\section*{Coupled response matrix and retrograde deposition}

\subsection*{1. Premises and conventions}

A closed system holds a gas and pure condensed phases at uniform temperature $T$ and pressure $P$.

\begin{itemize}
\item The gas is ideal. Species $i$ has amount $n_i>0$, and $n=\sum_i n_i$ counts all gas, including inert species.
\item Each condensed phase $c$ is pure and persistent: its amount stays positive over the range considered. Its chemical potential is taken as independent of pressure, $\mu_c=\mu_c^\circ(T)$.
\item Reaction $r$ has coefficients $\nu_{ir}$ (gas) and $\nu_{cr}$ (condensed), positive for products. Its extent is $\xi_r$. The gas columns $\nu_{ir}$ are linearly independent.
\item $\Delta\nu_r=\sum_i\nu_{ir}$ counts gas species alone. $\Delta H_r$ is the standard reaction enthalpy and includes the condensed phases.
\item At least one element of the gas occurs in no condensed phase.
\end{itemize}

The amounts follow from the extents:
\begin{equation}
dn_i=\sum_s\nu_{is}\,d\xi_s,\qquad dn=\sum_s\Delta\nu_s\,d\xi_s .
\label{eq:amounts}
\end{equation}

\subsection*{2. Equilibrium conditions}

At fixed $T$ and $P$ the Gibbs energy changes by
\begin{equation}
dG=\sum_r\Big(\sum_i\nu_{ir}\mu_i+\sum_c\nu_{cr}\mu_c^\circ\Big)d\xi_r .
\end{equation}
All amounts are positive, so each $d\xi_r$ can take either sign. At the minimum of $G$ every bracket therefore vanishes. For an ideal gas with standard pressure $P^\circ$,
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln\frac{n_iP}{nP^\circ}.
\end{equation}
Insertion gives one condition per reaction:
\begin{equation}
\sum_i\nu_{ir}\ln n_i-\Delta\nu_r\ln n+\Delta\nu_r\ln\frac{P}{P^\circ}=\ln K_r(T),
\qquad \ln K_r=-\frac{\Delta G_r^\circ}{RT}.
\label{eq:equil}
\end{equation}
The pure condensed phases enter through $\Delta G_r^\circ$ and contribute no amount to the left side.

\subsection*{3. The response matrix}

The Gibbs--Helmholtz relation $d(\Delta G_r^\circ/T)/dT=-\Delta H_r/T^2$ gives
\begin{equation}
d\ln K_r=\frac{\Delta H_r}{RT^2}\,dT .
\end{equation}
Differentiate \eqref{eq:equil} along the equilibrium states:
\begin{equation}
\sum_i\frac{\nu_{ir}}{n_i}\,dn_i-\frac{\Delta\nu_r}{n}\,dn+\Delta\nu_r\,d\ln P=\frac{\Delta H_r}{RT^2}\,dT .
\end{equation}
Substitute \eqref{eq:amounts} and collect the factors of $d\xi_s$:
\begin{equation}
\boxed{\;\sum_sM_{rs}\,d\xi_s=\frac{\Delta H_r}{RT^2}\,dT-\Delta\nu_r\,d\ln P,\qquad
M_{rs}=\sum_i\frac{\nu_{ir}\nu_{is}}{n_i}-\frac{\Delta\nu_r\Delta\nu_s}{n}\;}
\label{eq:response}
\end{equation}
The off-diagonal elements express the coupling: one reaction changes the mole fractions that another reaction needs.

\subsection*{4. $M$ is positive definite}

Take a real vector $e$ and set $w_i=\sum_r\nu_{ir}e_r$, $w=\sum_iw_i$. Then
\begin{equation}
e^{\mathsf T}Me=\sum_i\frac{w_i^2}{n_i}-\frac{w^2}{n}
=\sum_in_i\Big(\frac{w_i}{n_i}-\frac{w}{n}\Big)^2\ge0 .
\label{eq:square}
\end{equation}
Equality requires $w_i=\lambda n_i$ for all $i$ with a common $\lambda$. Let $q_i$ be the number of atoms, per molecule $i$, of the element confined to the gas. Its conservation gives $\sum_iq_iw_i=0$, hence $\lambda\sum_iq_in_i=0$. The sum is positive, so $\lambda=0$ and all $w_i=0$. Linear independence of the gas columns then gives $e=0$.

Thus $M$ is invertible. By the implicit function theorem the extents are differentiable functions of $T$ and $P$, and
\begin{equation}
\Big(\frac{\partial\xi}{\partial T}\Big)_P=\frac{M^{-1}\Delta H}{RT^2}.
\label{eq:xiT}
\end{equation}
Multiplication by $\Delta H^{\mathsf T}$ gives, for $\Delta H\neq0$,
\begin{equation}
\sum_r\Delta H_r\Big(\frac{\partial\xi_r}{\partial T}\Big)_P
=\frac{\Delta H^{\mathsf T}M^{-1}\Delta H}{RT^2}>0 .
\label{eq:heat}
\end{equation}
Heating shifts the coupled system in the heat-absorbing direction as a whole. Equation \eqref{eq:heat} fixes the sign of this weighted sum, not the sign of each term.

\subsection*{5. Yield of a solid}

Let $N$ be the amount of one solid formed and $\sigma_r$ its coefficient in reaction $r$. From $dN=\sum_r\sigma_r\,d\xi_r$,
\begin{equation}
\Big(\frac{\partial N}{\partial T}\Big)_P=\frac{\sigma^{\mathsf T}M^{-1}\Delta H}{RT^2}.
\label{eq:yield}
\end{equation}

\textbf{One reaction.} $M$ is a positive number. The sign of the slope is that of $\sigma\,\Delta H$, and an extremum with nonzero slope on both sides needs a sign change of $\Delta H$.

\textbf{Several reactions.} $M^{-1}$ depends on composition and weights the enthalpies differently along the isobar. The slope can then vanish at constant, nonzero $\Delta H_r$; section 6 gives a case.

\textbf{Choice of reactions.} Let an invertible matrix $B$ form new reactions, $\nu'=\nu B$. Then $M'=B^{\mathsf T}MB$, $\Delta H'=B^{\mathsf T}\Delta H$ and $\sigma'=B^{\mathsf T}\sigma$. The factors $B$ cancel in $\sigma'^{\mathsf T}M'^{-1}\Delta H'$, so the slope does not depend on the chosen set.

\subsection*{6. Two competing reactions over silicon}

Consider a model Si--Cl--H system whose gas contains $\mathrm{SiCl_4}$, $\mathrm{H_2}$, $\mathrm{HCl}$ and $\mathrm{SiCl_2}$. A silicon substrate supplies the persistent solid. Two independent reactions are
\begin{align}
\text{(1)}\quad&\mathrm{SiCl_4(g)+2H_2(g)\rightleftharpoons Si(s)+4HCl(g)},\\
\text{(2)}\quad&\mathrm{SiCl_4(g)+Si(s)\rightleftharpoons 2SiCl_2(g)} .
\end{align}
Reaction 1 deposits silicon and reaction 2 etches it: $\sigma=(1,-1)^{\mathsf T}$ and $\Delta\nu_1=\Delta\nu_2=1$. The model takes constant enthalpies and entropies with $\Delta H_2>\Delta H_1>0$. With heating, reaction 1 alone would raise the yield and reaction 2 alone would lower it.

Divide all amounts and extents by the feed amount of $\mathrm{SiCl_4}$. With $\beta$ moles of $\mathrm{H_2}$ fed per mole of $\mathrm{SiCl_4}$, the amounts $a,g,h,b$ of $\mathrm{SiCl_4},\mathrm{H_2},\mathrm{HCl},\mathrm{SiCl_2}$ are
\begin{equation}
a=1-\xi_1-\xi_2,\quad g=\beta-2\xi_1,\quad h=4\xi_1,\quad b=2\xi_2,\quad n=1+\beta+\xi_1+\xi_2 .
\label{eq:comp}
\end{equation}
The yield per mole of $\mathrm{SiCl_4}$ fed is $N=\xi_1-\xi_2$. Equation \eqref{eq:response} gives
\begin{equation}
M_{11}=\frac1a+\frac4g+\frac{16}h-\frac1n,\qquad
M_{12}=\frac1a-\frac1n,\qquad
M_{22}=\frac1a+\frac4b-\frac1n .
\end{equation}
Inverting the $2\times2$ matrix in \eqref{eq:yield},
\begin{equation}
\Big(\frac{\partial N}{\partial T}\Big)_P=\frac{E}{RT^2\det M},\qquad
E=\Delta H_1(M_{22}+M_{12})-\Delta H_2(M_{11}+M_{12}) .
\label{eq:slope}
\end{equation}
Written out,
\begin{equation}
E=2(\Delta H_1-\Delta H_2)\Big(\frac1a-\frac1n\Big)+\frac{4\Delta H_1}{b}-\Delta H_2\Big(\frac4g+\frac{16}h\Big).
\label{eq:E}
\end{equation}
Since $\det M>0$, the yield is stationary exactly where $E=0$.

\textbf{Elimination of $\xi_2$.} The two equilibrium conditions are
\begin{equation}
K_1=\frac{h^4}{a\,g^2\,n}\,\frac{P}{P^\circ},\qquad K_2=\frac{b^2}{a\,n}\,\frac{P}{P^\circ}.
\label{eq:K}
\end{equation}
In their quotient $P$, $a$ and $n$ cancel. With $\kappa=\sqrt{K_2/K_1}$,
\begin{equation}
b=\frac{\kappa h^2}{g},\qquad \xi_2=\frac{8\kappa\,\xi_1^2}{\beta-2\xi_1}.
\label{eq:xi2}
\end{equation}

\textbf{The stationary point is a maximum.} Define $\Phi=\xi_1E$, which has the sign of the slope. With \eqref{eq:xi2},
\begin{equation}
\Phi=-2(\Delta H_2-\Delta H_1)\,\xi_1\Big(\frac1a-\frac1n\Big)+\frac{\Delta H_1\,g}{4\kappa\,\xi_1}-\Delta H_2\Big(\frac{4\xi_1}{g}+4\Big).
\label{eq:Phi}
\end{equation}
If $\xi_1$ or $\kappa$ rises, $\xi_2$ rises, $a$ falls and $n$ rises; $g$ falls with $\xi_1$. Hence $\Phi$ decreases strictly with $\xi_1$ and with $\kappa$.

Now follow an isobar through a point with $\Phi=0$. There $\partial\xi_1/\partial T=\partial\xi_2/\partial T$, and \eqref{eq:heat} becomes
\begin{equation}
(\Delta H_1+\Delta H_2)\Big(\frac{\partial\xi_1}{\partial T}\Big)_P>0 ,
\end{equation}
so $\xi_1$ rises with $T$. Also $d\ln\kappa/dT=(\Delta H_2-\Delta H_1)/(2RT^2)>0$. Both changes lower $\Phi$: the slope passes from positive to negative. Every stationary point is thus a strict maximum. Two maxima would enclose a minimum, so an isobar has at most one. Above it deposition is retrograde: further heating returns silicon to the gas.

\textbf{Effect of pressure.} At fixed $T$, \eqref{eq:response} gives
\begin{equation}
\Big(\frac{\partial N}{\partial\ln P}\Big)_T=\frac{M_{11}-M_{22}}{\det M}.
\label{eq:press}
\end{equation}
At the maximum, $E=0$ with $\Delta H_2>\Delta H_1>0$ and $a<n$ implies $4/b>4/g+16/h$. Hence $M_{11}<M_{22}$, and compression lowers the yield there.

\subsection*{7. Numerical illustration}

\textbf{Task.} For the model of section 6, find the pressure at which the yield has its maximum at $T_0=1350$ K. The feed has $\beta=19$, and $P^\circ=100$ kPa. The assumed thermochemical parameters are
\begin{center}
\begin{tabular}{lcc}
Reaction & $\Delta H_r$ (kJ/mol) & $\Delta S_r$ (J/(mol K))\\
\hline
1 & 290 & 170\\
2 & 330 & 210
\end{tabular}
\end{center}
with $\ln K_r=\Delta S_r/R-\Delta H_r/(RT)$.

\textbf{Step 1: composition.} At $T_0$, $\kappa=1.87$. As $\xi_1\to0$, $\Phi\to+\infty$; as $a\to0$, $\Phi\to-\infty$. Since $\Phi$ decreases strictly, it has one root:
\begin{equation}
\xi_1=0.4777,\qquad \xi_2=0.1888,\qquad N=0.2890.
\end{equation}

\textbf{Step 2: pressure.} With $K_1=0.00456$, \eqref{eq:K} gives
\begin{equation}
P=P^\circ\,\frac{K_1\,a\,g^2\,n}{h^4}=76.8\ \text{kPa}.
\end{equation}

\textbf{Step 3: the isobar.} Hold this pressure and vary $T$. Insert \eqref{eq:xi2} into
\begin{equation}
h^4\frac{P}{P^\circ}=K_1\,a\,g^2\,n .
\end{equation}
The left side rises with $\xi_1$. On the right $g^2$ falls, and so does $an=(1-u)(1+\beta+u)$ with $u=\xi_1+\xi_2$, because its derivative in $u$ is $-\beta-2u$. There is one root per temperature. The last column is the slope from \eqref{eq:slope}, multiplied by $100$ K.
\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $\xi_1$ & $\xi_2$ & $N$ & $100\,\mathrm{K}\;(\partial N/\partial T)_P$\\
\hline
1150 & 0.1943 & 0.0222 & 0.1721 & 0.0867\\
1250 & 0.3306 & 0.0771 & 0.2535 & 0.0670\\
1350 & 0.4777 & 0.1888 & 0.2890 & 0\\
1450 & 0.5727 & 0.3101 & 0.2627 & -0.0418\\
1550 & 0.5961 & 0.3748 & 0.2213 & -0.0381
\end{tabular}
\end{center}

Both extents rise throughout the table, as their positive enthalpies suggest for each reaction alone. Their difference rises up to $T_0$ and falls beyond it. At the maximum \eqref{eq:press} gives $(\partial N/\partial\ln P)_T=-0.0135$. In this model the yield of silicon along the isobar at 76.8 kPa therefore peaks at 1350 K, with 0.289 mol of Si per mole of $\mathrm{SiCl_4}$ fed, while both reaction enthalpies stay constant and positive.

The curve of $\xi_1$ flattens above $T_0$ while $\xi_2$ keeps climbing, so the gap between them, which is the yield $N$, narrows again. The two extents and the yield are plotted against temperature at the fixed pressure of 76.8 kPa and feed ratio $\beta=19$, with the vertical line at $T_0=1350$ K.

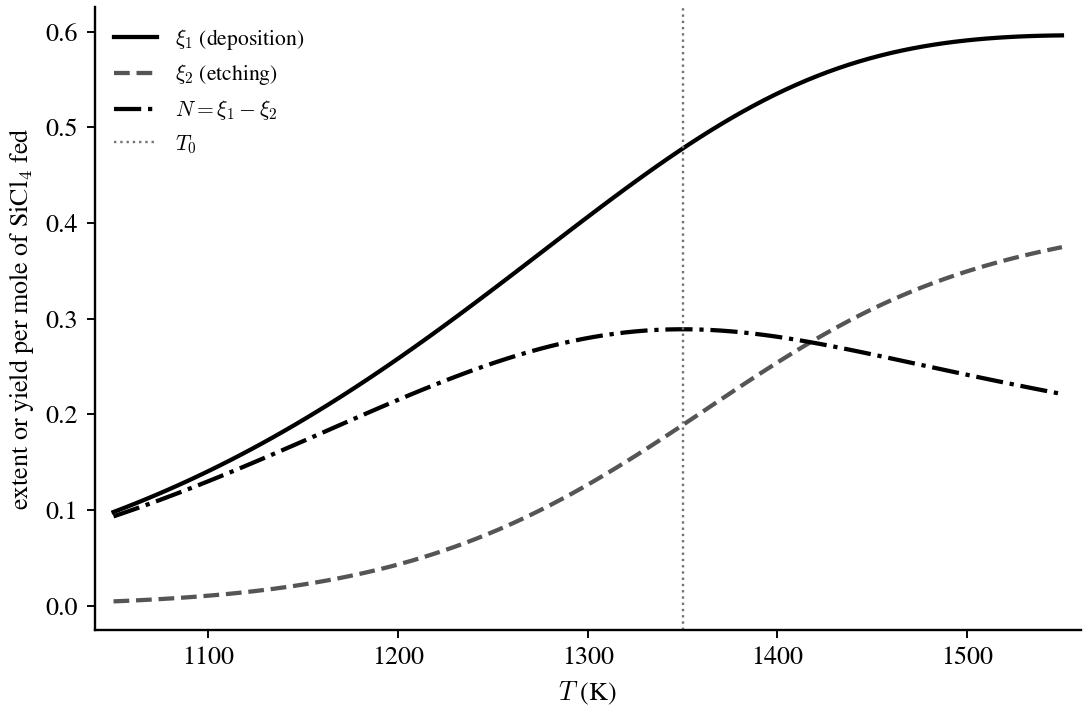

